\section*{Depth resolution in medium-energy ion scattering: angles from the surface and from the normal}

The instrumental depth resolution is the energy width of the analyser divided by the loss of detected energy per unit depth. The attempt in Section~\ref{sec:wrong} is \textbf{wrong}: it treats angles measured from the surface as angles measured from the normal. The correct result is Eq.~\eqref{eq:res}.

\section{Premises and data}

\begin{itemize}
\item The target is flat and uniform, with dilute As in Si. Depth $x$ runs along the inward normal. The As does not alter the stopping.
\item A nonrelativistic ion of mass $M_1$ and energy $E_0$ enters on a straight line, scatters once and elastically from an atom of mass $M_2>M_1$ at rest, and leaves on a straight line with energy $E_1$. The beam and the accepted exit direction have no spread.
\item On both legs the loss per unit path length $s$ is
\begin{equation}
-\frac{dE}{ds}=S(E)=k\sqrt{E},\qquad k=\frac{S_0}{\sqrt{E_0}},
\label{eq:stop}
\end{equation}
where $S_0=S(E_0)$. Straggling is left out until Section~\ref{sec:strag}.
\item The electrostatic analyser passes a fixed fraction of the energy to which it is tuned: $\Delta E=rE_1$, with $r\ll1$. Widths are full widths at half maximum. The instrumental depth resolution is defined by
\begin{equation}
\delta x=\frac{\Delta E}{|dE_1/dx|}.
\label{eq:def}
\end{equation}
\item The incoming and outgoing paths make angles $\alpha_1$ and $\alpha_2$ with the \emph{surface}, and angles $\theta_1$ and $\theta_2$ with the \emph{normal}. They lie in one plane with the normal, on opposite sides of it. The ion is deflected by $\Theta=\alpha_1+\alpha_2$.
\end{itemize}

The collision multiplies the ion energy by the kinematic factor $K$. Eliminating the recoil velocity from the conservation of energy and momentum gives $M_2(1-K)=M_1(1+K-2\sqrt{K}\cos\Theta)$. The positive root is
\begin{equation}
\sqrt{K}=\frac{M_1\cos\Theta+\sqrt{M_2^2-M_1^2\sin^2\Theta}}{M_1+M_2}.
\label{eq:K}
\end{equation}

Given: He ions with $E_0=100$~keV and $M_1=4.0026$~amu; As with $M_2=74.92$~amu. The beam is at $\alpha_1=60^\circ$ and the analyser at $\alpha_2=10^\circ$ from the surface, so $\Theta=70^\circ$.

Assumed: stopping $S_0=200$~eV/nm, relative analyser width $r=0.002$, and atomic layer spacing $d=0.15$~nm. All depths and resolutions below belong to this model. ``Monolayer resolution'' means a depth width no larger than $d$.

\section{The attempt (wrong)}
\label{sec:wrong}

Primes mark quantities affected by the slip.

\textbf{Step 1.} Equation~\eqref{eq:K} gives $K=0.9321$. As atoms at the surface appear at $KE_0=93.21$~keV, where the analyser width is $\Delta E=rKE_0=186$~eV.

\textbf{Step 2.} Recall ``path length is depth over cosine'' and insert the stated angles:
\begin{equation}
s_1'=\frac{x}{\cos\alpha_1},\qquad s_2'=\frac{x}{\cos\alpha_2}.
\tag{W1}\label{eq:W1}
\end{equation}

\textbf{Step 3.} Work to first order in $x$. The inward loss occurs at energy $E_0$ and is scaled by $K$ in the collision. The outward loss occurs at energy $KE_0$. Hence
\begin{equation}
\begin{aligned}
KE_0-E_1'&=K\,S(E_0)\,s_1'+S(KE_0)\,s_2'=k\sqrt{KE_0}\,G'x,\\
G'&=\frac{\sqrt{K}}{\cos\alpha_1}+\frac{1}{\cos\alpha_2}.
\end{aligned}
\tag{W2}\label{eq:W2}
\end{equation}
Here $G'=2.95$, and the loss per unit depth is 569~eV/nm.

\textbf{Step 4.} Divide the analyser width by this slope:
\begin{equation}
\delta x_0'=\frac{r\sqrt{KE_0}}{kG'}=0.328\ \mathrm{nm}\qquad\text{(wrong)}.
\tag{W3}\label{eq:W3}
\end{equation}

\textbf{Wrong conclusion.} The instrumental width is 2.18 layer spacings, so this geometry cannot resolve a monolayer. To reach $\delta x_0'=d$ at the same incidence, with $K$ following Eq.~\eqref{eq:K}, the analyser should be raised to $\alpha_2=76.4^\circ$, towards the normal.

\section{The symptom}

Equation~\eqref{eq:W3} has the dimension of a length, and the surface peak is at the right energy. Neither check tests the path lengths. Three checks do.

\textbf{Normal incidence.} Let $\alpha_1\to\pi/2$. The beam runs straight down, so its path to depth $x$ has length $x$. Equation~\eqref{eq:W1} gives $s_1'\to\infty$ instead. Then $\delta x_0'\to0$ for any $r$: a poor analyser would resolve arbitrarily thin layers.

\textbf{Grazing exit.} Let $\alpha_2\to0$. The ion moves almost parallel to the surface, so its way out grows without bound. Equation~\eqref{eq:W1} gives $s_2'\to x$, the shortest way out. The trend of the resolution is reversed as a result: lowering the analyser from $30^\circ$ to $2^\circ$ raises $\delta x_0'$ from 0.311 to 0.330~nm, although the longer path spreads a given depth interval over more energy.

\textbf{One layer, two depths.} Place a thin As marker at $x=2$~nm. Its peak in the model, from Eq.~\eqref{eq:E1} below, lies at 88.69~keV for $\alpha_2=30^\circ$ and at 90.57~keV for $\alpha_2=10^\circ$. Convert these energies to depth with Eq.~\eqref{eq:depth}, using $G'$ in place of $G$. The results are 2.03 and 4.67~nm. The depth of a layer cannot depend on where the analyser stands, so the geometric factor is at fault.

\section{The faulty line}

The fault is Eq.~\eqref{eq:W1}. Take components along the surface and along the inward normal. The unit vectors of the two legs are
\begin{equation}
\mathbf u_1=(\cos\alpha_1,\ \sin\alpha_1),\qquad
\mathbf u_2=(\cos\alpha_2,\ -\sin\alpha_2).
\end{equation}
Their scalar product is $\cos(\alpha_1+\alpha_2)$, which confirms the value of $\Theta$ in Step~1. A path of length $s_i$ changes the depth by $s_i\sin\alpha_i$. The product $s_i\cos\alpha_i$, which Eq.~\eqref{eq:W1} set equal to $x$, is the \emph{lateral} displacement. The correct lengths are
\begin{equation}
s_i=\frac{x}{\sin\alpha_i}=\frac{x}{\cos\theta_i},\qquad
\theta_i=\frac{\pi}{2}-\alpha_i .
\label{eq:paths}
\end{equation}
``Depth over cosine'' requires angles from the normal, here $\theta_1=30^\circ$ and $\theta_2=80^\circ$. Steps 3 and 4 are valid operations on wrong lengths.

\section{The mended derivation}

Equation~\eqref{eq:stop} is equivalent to $d\sqrt{E}/ds=-k/2$. Thus $\sqrt{E}$ falls linearly along each leg, and no expansion in $x$ is needed.

Just before the collision the energy $E_a$ obeys
\begin{equation}
\sqrt{E_a}=\sqrt{E_0}-\frac{kx}{2\cos\theta_1}.
\end{equation}
The collision multiplies $\sqrt{E_a}$ by $\sqrt{K}$. The way out subtracts $kx/(2\cos\theta_2)$. Therefore
\begin{equation}
\sqrt{E_1}=\sqrt{KE_0}-\frac{kGx}{2},\qquad
G=\frac{\sqrt{K}}{\cos\theta_1}+\frac{1}{\cos\theta_2}.
\label{eq:E1}
\end{equation}
This holds while the right-hand side of the first equation is positive, that is, while the ion escapes. Solving for $x$ gives the depth scale:
\begin{equation}
x=\frac{2\left(\sqrt{KE_0}-\sqrt{E_1}\right)}{kG}.
\label{eq:depth}
\end{equation}
Differentiating Eq.~\eqref{eq:E1} gives $dE_1/dx=-kG\sqrt{E_1}$. Insert this and $\Delta E=rE_1$ in Eq.~\eqref{eq:def}:
\begin{equation}
\delta x(x)=\frac{r\sqrt{E_1}}{kG}=\delta x_0-\frac{rx}{2}.
\label{eq:dxx}
\end{equation}
The near-surface resolution $\delta x_0$ is the value at $E_1=KE_0$:
\begin{equation}
\boxed{\;\delta x_0=\frac{r\sqrt{KE_0}}{k\left[\sqrt{K}/\cos\theta_1+1/\cos\theta_2\right]}\;}
\label{eq:res}
\end{equation}
with both angles measured from the normal. In terms of $S_0$ and the angles from the surface,
\begin{equation}
\delta x_0=\frac{rE_0}{S_0}\,\frac{\sqrt{K}}{G},\qquad
G=\frac{\sqrt{K}}{\sin\alpha_1}+\frac{1}{\sin\alpha_2}.
\label{eq:resalpha}
\end{equation}

The three checks now pass. At normal incidence $s_1=x$ and $G$ is finite. At grazing exit $G\sin\alpha_2\to1$, so $\delta x_0$ falls in proportion to $\sin\alpha_2$. Both marker peaks return $x=2$~nm.

In the given geometry $G=6.87$, and the loss per unit depth at the surface is $k\sqrt{KE_0}\,G=1.33$~keV/nm. Hence
\begin{equation}
\delta x_0=0.140\ \mathrm{nm}=0.94\,d .
\end{equation}
The instrumental width is below one layer spacing. At this incidence it equals $d$ at $\alpha_2=10.8^\circ$.

\section{Size of the error}

Divide Eq.~\eqref{eq:W3} by Eq.~\eqref{eq:res}:
\begin{equation}
\frac{\delta x_0'}{\delta x_0}=\frac{G}{G'}
=\frac{\sqrt{K}/\sin\alpha_1+1/\sin\alpha_2}{\sqrt{K}/\cos\alpha_1+1/\cos\alpha_2}
=2.33.
\label{eq:ratio}
\end{equation}
The assumed $r$ and $S_0$ cancel, as does $E_0$; the factor is fixed by the angles and the masses. The attempt overstates the width by 0.187~nm, or 133\,\%, and reverses the verdict on instrumental monolayer resolution.

The two legs err in opposite directions. The inward path is taken as $2\,x$ instead of $1.15\,x$. The outward path is taken as $1.02\,x$ instead of $5.76\,x$. The outward error dominates.

By Eq.~\eqref{eq:depth}, every inferred depth is stretched by the same factor $G/G'$. For a fixed number of As atoms per unit area, the inferred concentration drops to 0.429 of its true value.

At fixed $\alpha_1=60^\circ$, with $K$ recomputed for each exit angle:
\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha_2$ & $K$ & $\delta x_0$ (nm) & $\delta x_0'$ (nm, wrong) & $G/G'$\\
\hline
$30^\circ$ & 0.8986 & 0.306 & 0.311 & 1.01\\
$10^\circ$ & 0.9321 & 0.140 & 0.328 & 2.33\\
$5^\circ$ & 0.9401 & 0.0770 & 0.329 & 4.28\\
$2^\circ$ & 0.9449 & 0.0326 & 0.330 & 10.1\\
\hline
\end{tabular}
\end{center}

\textbf{A geometry that hides the slip.} In the first row $\alpha_1+\alpha_2=\pi/2$. The slip then swaps the two path lengths, and
\begin{equation}
G-G'=\left(1-\sqrt{K}\right)\left(\frac{1}{\sin\alpha_2}-\frac{1}{\sin\alpha_1}\right).
\end{equation}
With $\sqrt{K}=0.948$ the error is 1.4\,\%. A known depth measured at right-angle scattering from a heavy atom is therefore a weak test of the angle convention.

\textbf{Cost of the wrong advice.} At the recommended $\alpha_2=76.4^\circ$, Eq.~\eqref{eq:resalpha} gives $\delta x_0=0.438$~nm. This is 3.12 times the width in the original geometry.

Dividing the analyser width by the loss per unit depth gives Eq.~\eqref{eq:res} with the correct path lengths and Eq.~\eqref{eq:W3} with the wrong ones; the figure shows both against $\alpha_2$ at $\alpha_1=60^\circ$, with $E_0$, $S_0$ and $r$ fixed and $K$ recomputed for each angle. The curves run in opposite directions and cross close to $\alpha_2=30^\circ$, where right-angle scattering hides the slip. The correct width is smaller than $d$ only below $\alpha_2=10.8^\circ$, whereas the wrong one levels off at grazing exit and is smaller than $d$ only above $76.4^\circ$.

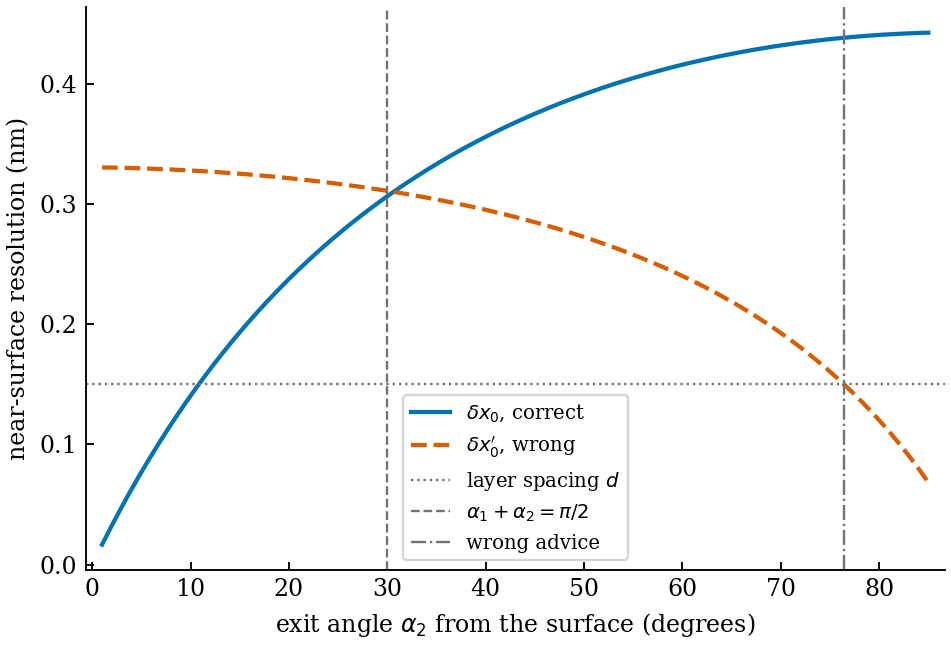

\textbf{If the slip also enters the kinematics.} The relation $\Theta=\pi-\theta_1-\theta_2$, fed with the surface angles, gives $110^\circ$ and a kinematic factor of 0.8663. The surface peak is then predicted 6.58~keV too low, which is 35 analyser widths. In this form the slip shows in the peak position itself.

\section{Monolayer resolution with straggling}
\label{sec:strag}

Add two premises: each path element $ds$ contributes an independent Gaussian energy spread of variance $w\,ds$, with constant $w$, and the analyser response is Gaussian. The collision multiplies an energy deviation by $K$, hence the inward variance by $K^2$. To first order in $x$ the variance at the exit is
\begin{equation}
\Omega^2=wxH,\qquad H=\frac{K^2}{\cos\theta_1}+\frac{1}{\cos\theta_2}.
\end{equation}
A Gaussian has full width $\sqrt{8\ln2}\;\Omega$ at half maximum. Divide by the surface slope $k\sqrt{KE_0}\,G$ to convert it to depth. Variances of independent spreads add, so to the same order
\begin{equation}
\delta x_{\mathrm{tot}}^2=\delta x(x)^2+\delta x_s^2,\qquad
\delta x_s^2=\frac{8\ln2\;wxH}{KS_0^2G^2}.
\label{eq:tot}
\end{equation}
Monolayer resolution at depth $x$ requires $\delta x_s^2\le d^2-\delta x(x)^2$. This is the meaning of ``small straggling''. At grazing exit $H\sin\alpha_2\to1$, so $\delta x_s$ scales as $\sqrt{x\sin\alpha_2}$. It falls more slowly with the exit angle than the instrumental width does.

Assume $w=0.02$~keV$^2$/nm and take As one layer down, $x=d$. At $\alpha_2=10^\circ$, Eq.~\eqref{eq:tot} gives $\delta x_{\mathrm{tot}}=0.289$~nm, which exceeds $d$ although the instrumental width does not. At $\alpha_2=2^\circ$ it gives 0.126~nm, which is below $d$. In this model, monolayer resolution at that depth is reached by lowering the analyser towards the surface, the opposite of what the wrong attempt advised.